# Capacitance matching for a steep, hysteresis-free MoS₂ transistor

**Student:** A layer with negative capacitance sounds unstable. How can it sit in a gate stack and make the transistor steeper?

**Lecturer:** Its neighbours can stabilise it. Let $C_F=-\lvert C_F\rvert$ be the capacitance of the polar layer, $C_{ox}$ that of the front dielectric and $C_s$ that of the semiconductor, all per unit area. We shall derive the local window

$$\frac{C_{ox}C_s}{C_{ox}+C_s}<\lvert C_F\rvert<C_{ox}.$$

The left inequality gives stability, the right one a swing below the thermal value. Then we shall ask what a whole gate sweep requires.

**Student:** Premises first, please.

**Lecturer:** There are four.

1. The layers are uniform, have equal areas and do not leak. The same charge $Q$ per area, counted on the front gate, therefore acts on the polar layer, the dielectric and the semiconductor.
2. The polar layer has a voltage $V_F(Q)$ with slope $dV_F/dQ=-1/\lvert C_F\rvert$ at the operating point.
3. The channel is a thin sheet of MoS₂ next to the front dielectric, at potential $\psi$ relative to the grounded source. The drain bias is small enough for $\psi$ to be uniform along the channel. The back gate is held at a fixed potential $V_B$.
4. Electrons follow $\psi$ in equilibrium with the source, and their mobility is constant. Fixed charges and work functions contribute constants.

In equilibrium the voltages add:

$$V_G=V_0+V_F(Q)+\frac{Q}{C_{ox}}+\psi .$$

## The swing

**Student:** Where does the semiconductor capacitance enter?

**Lecturer:** Define $C_s=dQ/d\psi$, which is positive here, as we shall verify. Differentiate the voltage sum with respect to $\psi$ by the chain rule:

$$\frac{dV_G}{d\psi}=1+C_s\left(\frac1{C_{ox}}-\frac1{\lvert C_F\rvert}\right).$$

Now let the electrons be nondegenerate. Their sheet density $n$ is then proportional to $e^{q\psi/kT}$, with $q$ the elementary charge. At small fixed drain bias and constant mobility the current $I$ is proportional to $n$, so $d\psi/d\log_{10}I=\ln 10\,kT/q$. Hence

$$S=\frac{dV_G}{d\log_{10}I}=\ln 10\,\frac{kT}{q}\left(1+\frac{C_s}{C_{ox}}-\frac{C_s}{\lvert C_F\rvert}\right).$$

The swing lies below $S_{th}=\ln 10\,kT/q$ when the last two terms have a negative sum. Since $C_s>0$, this means $\lvert C_F\rvert<C_{ox}$.

**Student:** Then I make $\lvert C_F\rvert$ tiny. The bracket goes negative, and I get a negative swing. Better than steep!

**Lecturer:** That operating point cannot be held. Let us test it.

## Stability

**Lecturer:** Put a resistance $\rho>0$, multiplied by area, in series with the gate. The current per area is $dQ/dt$, so

$$\rho\frac{dQ}{dt}=V_G-V_0-V_F(Q)-\frac{Q}{C_{ox}}-\psi(Q).$$

The function $\psi(Q)$ exists because $C_s>0$ makes $Q(\psi)$ strictly increasing. At fixed $V_G$, add a small deviation $\delta$ to the equilibrium charge. To first order,

$$\rho\frac{d\delta}{dt}=-K\delta,\qquad K=\frac1{C_{ox}}+\frac1{C_s}-\frac1{\lvert C_F\rvert}.$$

The solution is $\delta(t)=\delta(0)e^{-Kt/\rho}$. It decays for $K>0$ and grows for $K<0$. Stability therefore requires

$$\frac1{\lvert C_F\rvert}<\frac{C_{ox}+C_s}{C_{ox}C_s}
\quad\Longleftrightarrow\quad
\lvert C_F\rvert>\frac{C_{ox}C_s}{C_{ox}+C_s}.$$

For the polar layer alone, $K=-1/\lvert C_F\rvert<0$. Your suspicion was right for that case.

**Student:** And my negative swing?

**Lecturer:** Compare the two results: $S/S_{th}=C_sK$. A negative swing has $K<0$ and is unstable. The relaxation time is $\tau=\rho/K=\rho C_sS_{th}/S$, so at fixed $\rho$ and $C_s$ it diverges as $S$ approaches zero from above.

**Student:** Could the two inequalities contradict each other?

**Lecturer:** No. The upper limit minus the lower limit is

$$C_{ox}-\frac{C_{ox}C_s}{C_{ox}+C_s}=\frac{C_{ox}^2}{C_{ox}+C_s}>0.$$

The local window is open for every finite $C_s$, but it narrows as $C_s$ grows.

## The whole sweep

**Student:** Good. I satisfy the window below threshold, and the transistor is free of hysteresis.

**Lecturer:** You have shown stability at one point. The sweep changes $C_s$, so we need its dependence on $n$. Let the sheet have a constant density of states $D$ per area and energy above its band edge. With $\eta$ the Fermi energy minus the band edge, divided by $kT$, integration of the Fermi function gives

$$n=DkT\ln(1+e^\eta),\qquad \frac{d\eta}{d\psi}=\frac{q}{kT}.$$

The rest of the flake carries no mobile charge. Field lines from the sheet to the back gate cross the flake, of thickness $t$ and relative permittivity $\varepsilon_M$, and then the back dielectric, of thickness $t_b$ and relative permittivity $\varepsilon_b$. These two are in series:

$$C_b=\varepsilon_0\left(\frac{t}{\varepsilon_M}+\frac{t_b}{\varepsilon_b}\right)^{-1}.$$

Charge balance gives $Q=qn+C_b(\psi-V_B)$ up to a constant. Differentiating, and using $1+e^\eta=e^{n/(DkT)}$,

$$C_s=C_b+\frac{q^2D}{1+e^{-\eta}}
=C_b+q^2D\left(1-e^{-n/(DkT)}\right).$$

This is positive, as promised, and increases with $n$. The exponential current law used for $S$ corresponds to $n\ll DkT$.

**Student:** So the stability limit moves up while I turn the transistor on?

**Lecturer:** Yes. Take $\lvert C_F\rvert$ constant over the sweep, and let $C_{max}$ be the value of $C_s$ at the largest density, $n_{on}$. Stability at every point, together with a sub-thermal swing, requires

$$\frac{C_{ox}C_{max}}{C_{ox}+C_{max}}<\lvert C_F\rvert<C_{ox}.$$

Then $dV_G/d\psi=C_sK>0$ throughout the sweep. A slow sweep follows one rising curve up and the same curve down, without hysteresis.

**Student:** What if I violate only the new lower limit?

**Lecturer:** Then $V_G(\psi)$ rises below threshold, reaches a maximum where $K=0$, and falls. An upward sweep past the maximum has no neighbouring equilibrium to follow, so the state jumps. Suppose $V_F$ regains a positive slope at larger charge, so that $V_G$ rises again. The downward sweep then stays on that second rising branch until its minimum, which lies at a lower gate voltage than the first maximum. The two jumps occur at different voltages: that is hysteresis.

**Student:** Does the stricter window cost steepness?

**Lecturer:** It does. Insert $1/\lvert C_F\rvert<1/C_{ox}+1/C_{max}$ into the swing:

$$\frac{S}{S_{th}}>1-\frac{C_s}{C_{max}},$$

where $C_s$ is the value below threshold. With constant $\lvert C_F\rvert$, a large rise of $C_s$ during turn-on leaves little room for a steep swing.

## Numbers for a back-gated flake

**Student:** Show me how little.

**Lecturer:** Take a model flake at 300 K with $t=4c$. The compiled lattice constant is $c=$ 12.294 Å (arXiv:1605.07067), and the compiled static permittivity along $c$ is $\varepsilon_M=$ 6.28 (Pike 2018). We apply these bulk values to the flake. The other parameters are assumed:

- front dielectric: relative permittivity 20, thickness 4 nm;
- back dielectric: $\varepsilon_b=$ 20, $t_b=$ 5 nm;
- density of states: $D=$ 4 × 10¹⁴ eV⁻¹ cm⁻².

The sweep runs from $n_{sub}=$ 10⁹ cm⁻² to $n_{on}=$ 10¹³ cm⁻². The formulas give:

| Quantity | Value |
|---|---|
| $C_{ox}$ | 0.0443 F/m² |
| $C_b$ | 0.00857 F/m² |
| $C_s$ at $n_{sub}$ | 0.00863 F/m² |
| $C_{max}$ at $n_{on}$ | 0.406 F/m² |
| Lower limit at $n_{sub}$ | 0.00722 F/m² |
| Lower limit for the whole sweep | 0.0399 F/m² |
| $S_{th}$ | 59.5 mV per decade |

**Student:** I choose an assumed $\lvert C_F\rvert=$ 0.01 F/m². It lies inside the window at $n_{sub}$.

**Lecturer:** Your local swing is 19.7 mV per decade. But $K=0$ is reached where $C_s=(1/\lvert C_F\rvert-1/C_{ox})^{-1}$, which gives $n=$ 7.04 × 10¹⁰ cm⁻². That is below $n_{on}$, so the stable curve ends before the transistor is on.

**Student:** And a choice that survives the sweep?

**Lecturer:** An assumed $\lvert C_F\rvert=$ 0.042 F/m² lies inside the stricter window. Its swing at $n_{sub}$ is 58.9 mV per decade. Any constant $\lvert C_F\rvert$ that is stable over this sweep must give more than 58.3 mV per decade there. In this model, your steep point and a hysteresis-free sweep to $n_{on}$ exclude each other.

Requiring stability at every point of the sweep means that $\lvert C_F\rvert$ must stay above the local lower limit $C_{ox}C_s/(C_{ox}+C_s)$, plotted here against $n$ for the model flake at 300 K, with $t=4c$, $D=$ 4 × 10¹⁴ eV⁻¹ cm⁻² and the dielectrics listed above. The rising limit crosses your choice of 0.01 F/m² at $n=$ 7.04 × 10¹⁰ cm⁻², where the stable curve ends. The choice of 0.042 F/m² stays above the limit up to $n_{on}$, in the narrow gap left below $C_{ox}$.

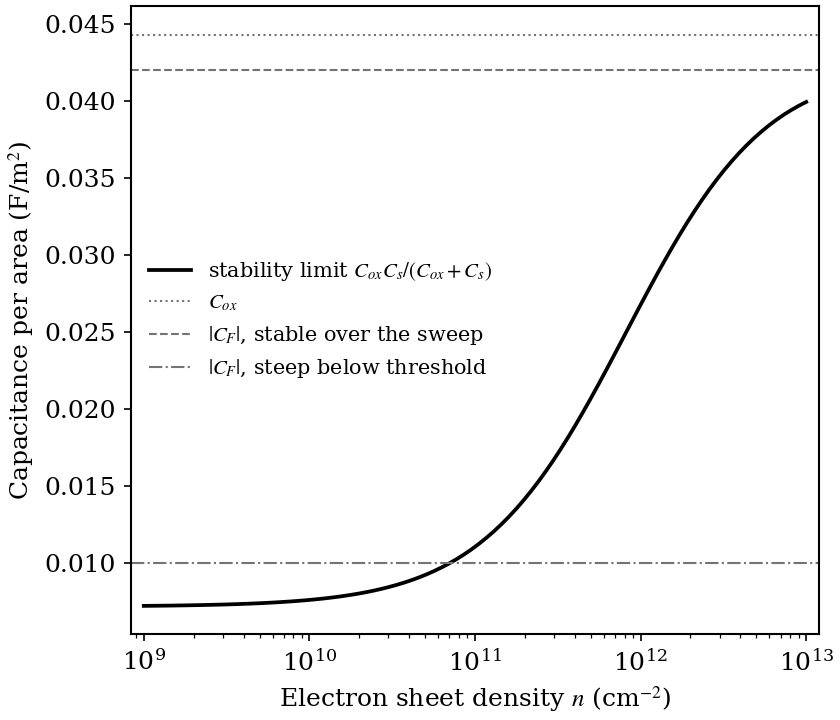

